# Does the boson number of a Morse oscillator have to be an integer?

The SU(2) description of the Morse oscillator assigns it $N$ bosons. With energies as wavenumbers, $A=\omega_e x_e$ and zero energy at dissociation, it reads

$$E_v=-A\left(\frac N2-v\right)^2,\qquad N=\frac{\omega_e}{A}-1,\qquad v=0,1,\dots<\frac N2 .$$

The assumption I want to examine is that $N$ is an integer. My test case is a model diatomic of the H₂ kind, a Morse oscillator with the given constants $\omega_e$ = 4401 cm⁻¹ and $\omega_e x_e$ = 121.3 cm⁻¹. These give $\omega_e/A-1$ = 35.28, which is not an integer. I write $\nu$ for this real number, $n$ for the nearest integer, here 35, and $\delta=\nu-n$, here 0.282.

## Where the integer enters

I start from the Morse potential on the full line, $-\infty<u<\infty$, with $u=a(r-r_e)$ and $\lambda=(\nu+1)/2$:

$$\frac HA=-\frac{d^2}{du^2}+\lambda^2\left(e^{-2u}-2e^{-u}\right).$$

The variable $y=2\lambda e^{-u}$ turns $H\psi=-As^2\psi$, with $s>0$, into

$$-\left(y\frac{d}{dy}\right)^2\psi+\left(\frac{y^2}{4}-\lambda y\right)\psi=-s^2\psi .$$

Now I set $y=\rho^2$ and multiply by $4/\rho^2$. With $\ell=2s$,

$$\left[-\frac{d^2}{d\rho^2}-\frac1\rho\frac{d}{d\rho}+\frac{\ell^2}{\rho^2}+\rho^2\right]\psi=2(\nu+1)\,\psi .$$

This is the radial equation of a two-dimensional oscillator with energy $\nu+1$ in units of its quantum. If that oscillator lives on a real plane, its states carry a factor $e^{i\ell\varphi}$. Single-valuedness makes $\ell$ an integer. The circular quanta $n_+$ and $n_-$ then give $N=n_++n_-$ and $\ell=n_+-n_-$, so that $v=n_-$ and $\ell=N-2v$ on the branch $\ell>0$.

So the integer comes from the angle $\varphi$, and the Morse equation contains no such angle.

The algebra tells me the same thing. Let $J_0$ have the eigenvalue $\nu/2-v$, and let

$$J_-|v\rangle=\sqrt{(v+1)(\nu-v)}\,|v+1\rangle,\qquad J_+=J_-^\dagger .$$

On $|v\rangle$ the commutator $[J_+,J_-]$ gives

$$(v+1)(\nu-v)-v(\nu-v+1)=\nu-2v,$$

which is $2J_0$ for any real $\nu$. An integer is needed when the whole ladder must have non-negative norms. The factor $\nu-v$ then has to reach zero before it turns negative, so $\nu$ must be an integer. The bound levels stop at $v<\nu/2$, where the factor is still positive. If the ladder is cut there, the highest bound level loses the term $(v+1)(\nu-v)$ from its commutator, and $[J_+,J_-]=2J_0$ holds on the bound levels below it.

## Dropping it

I put $\psi=y^s e^{-y/2}f(y)$ and find

$$y f''+(2s+1-y)f'+\left(\lambda-s-\tfrac12\right)f=0 .$$

The solution regular at $y=0$ grows as $e^{y}$, up to a power, unless its series terminates. Normalisability therefore requires $\lambda-s-\tfrac12=v$ with $v=0,1,2,\dots$, that is

$$s=\frac\nu2-v>0,\qquad f=L_v^{(2s)}(y).$$

The integer is $v$, and $\nu$ stays real. The strict inequality also removes $v=\nu/2$ when $\nu$ is an even integer, because that state sits at threshold and is not normalisable.

## The first correction

I compare $\nu=n+\delta$ with the integer model $\nu=n$ at the same $A$. In the coordinate $t=-\ln y$ the Hamiltonian is

$$\frac HA=-\frac{d^2}{dt^2}+\frac{e^{-2t}}4-\lambda e^{-t}.$$

It depends on $\lambda$ through the last term alone, and $\lambda$ changes by $\delta/2$. First-order perturbation theory gives

$$\Delta E_v=-\frac{A\delta}{2}\,\langle y\rangle .$$

For the mean value I need two integrals, with the measure $dt\to dy/y$. The Laguerre normalisation is

$$\int_0^\infty y^{2s}e^{-y}\left[L_v^{(2s)}\right]^2dy=\frac{\Gamma(2s+v+1)}{v!}.$$

For the norm of $\psi$ I expand $L_v^{(2s)}=\sum_{k=0}^{v}L_k^{(2s-1)}$ and use orthogonality:

$$\int_0^\infty y^{2s-1}e^{-y}\left[L_v^{(2s)}\right]^2dy=\sum_{k=0}^{v}\frac{\Gamma(2s+k)}{k!}=\frac{\Gamma(2s+v+1)}{2s\,v!}.$$

The ratio is $\langle y\rangle=2s$, which equals $n-2v$ in the integer model. Hence

$$\boxed{\Delta E_v=-A\delta\left(\frac n2-v\right)}$$

Expanding the full level formula reproduces this term and leaves one more, $-A\delta^2/4$, the same for every level. It cancels in level differences, so the excitation energy from $v=0$ shifts by

$$\Delta(E_v-E_0)=A\,\delta\,v$$

with no further terms in $\delta$.

## Can I hide it in $A$?

Partly. I keep the integer $n$ but choose a new $A'$ that reproduces the interval $0\to1$:

$$A'=A\,\frac{\nu-1}{n-1}.$$

Subtracting the excitation energies of this refitted model from those with real $\nu$ leaves

$$A(\nu v-v^2)-A'(nv-v^2)=A\delta\,\frac{v(v-1)}{n-1}.$$

This vanishes at $v=0$ and $v=1$ and grows quadratically beyond. One adjusted constant cannot absorb a non-integer $\nu$.

The vibrational quantum number $v$ runs from 0 to the highest bound level, 17, in the plot, with $\omega_e$ = 4401 cm⁻¹ and $\omega_e x_e$ = 121.3 cm⁻¹ held fixed; the lines are guides between the integer values of $v$. They show the excitation energy from $v=0$ with real $\nu$ minus that of the integer model, first at the same $A$ and then with $A$ refitted. Refitting removes the difference at $v=1$, but at the highest bound level 274 of the original 581 cm⁻¹ remain.

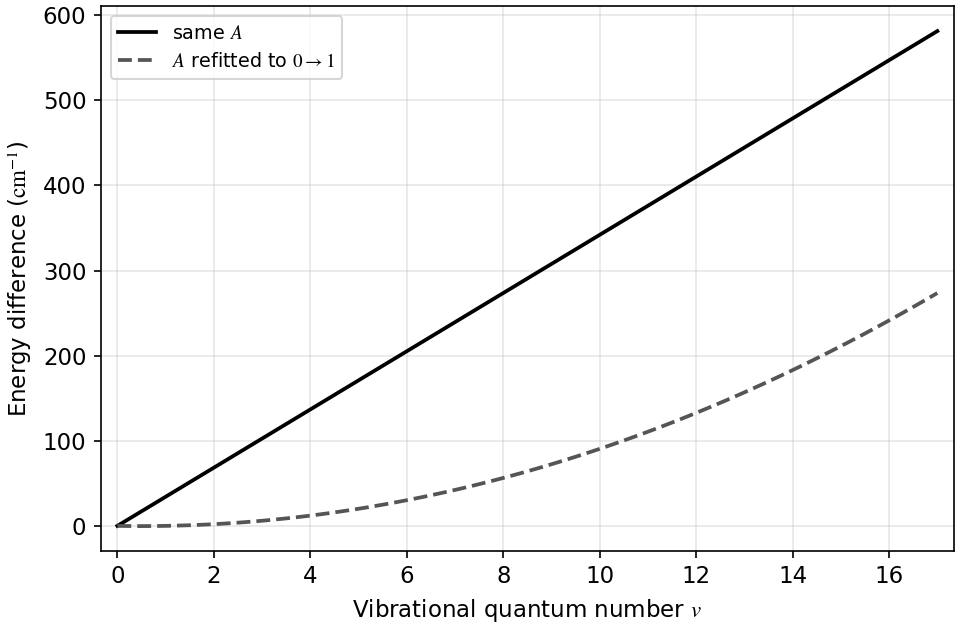

## Size in the model diatomic

The shift per quantum is $A\delta$ = 34.2 cm⁻¹. Both $\nu$ and $n$ give 18 bound levels, so rounding does not change their number. All energies in the table are in cm⁻¹.

| $v$ | $E_v-E_0$, integer model | correction $A\delta v$ | left after refitting $A$ |
|---|---|---|---|
| 1 | 4124.2 | 34.2 | 0 |
| 2 | 8005.8 | 68.4 | 2.01 |
| 4 | 15041 | 137 | 12.1 |
| 8 | 26201 | 274 | 56.3 |
| 17 | 37118 | 581 | 274 |

Measured from dissociation, the picture reverses. The binding energy of $v=0$ rises by 598 cm⁻¹ at first order, plus 2.41 cm⁻¹ from the quadratic term. Together that is 1.6 % of its integer-model value. For the highest level the first-order rise is 17.1 cm⁻¹, but the binding energy there is 30.3 cm⁻¹ in the integer model and 49.8 cm⁻¹ with real $\nu$. The relative first-order correction is $\delta/(n/2-v)$, so it grows towards dissociation.

The scaled ladder elements $\sqrt{(v+1)(1-v/\nu)}$ change too. Differentiating their logarithm with respect to $\nu$ gives the relative first correction

$$\frac{\delta\,v}{2n(n-v)} .$$

For the last step between bound levels this is 0.34 %. At fixed $v$ the elements tend to the harmonic $\sqrt{v+1}$ as $\nu\to\infty$, whether or not $\nu$ passes through integers.

My conclusion for this model is to keep the real $\nu$ on the bound ladder, with the SU(2) commutator $[J_+,J_-]=2J_0$ on every bound level below the highest, and to give up the finite unitary multiplet. Rounding $\nu$ instead costs 581 cm⁻¹ in the excitation energy of the highest bound level.